# How far does creeping flow reach?

Small steady disturbances of developed, isothermal flow between parallel plates die out downstream as $e^{-ax}$. Without inertia, $\sin 2ah=\pm 2ah$ gives $a$ (plus for velocity disturbances symmetric about the centreline, minus for asymmetric ones). The curves come from the linearised flow equations with inertia.

An inlet excites both kinds. Up to about which $R$ does the creeping-flow formula give the decay rate far downstream to within 10 %?

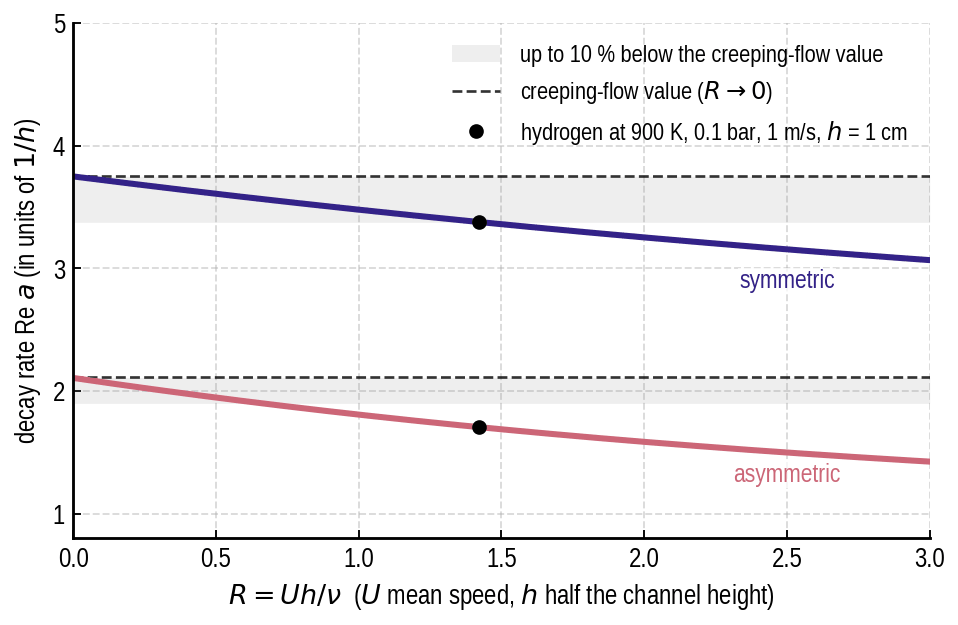

- **A.** 0.3
- **B.** 0.7
- **C.** 1.4
- **D.** 3.0

## Answer: B

Far downstream the slowest mode survives, so the lower curve decides. It leaves its grey band just before $R=0.7$.

- **A** is too strict: there the salmon curve has crossed only about half of its band.
- **C** is the limit for the dark blue curve. It holds only if the inlet excites no asymmetric part. The hydrogen example sits at this edge for one mode and well outside the band for the other.
- **D** fails for both modes. The salmon curve has lost about a third of its creeping-flow value, so the formula makes the decay length $1/\mathrm{Re}\,a$ about a third too short.

**Range:** $0\le R\lesssim0.7$ for a general inlet, $0\le R\lesssim1.4$ for a strictly symmetric one.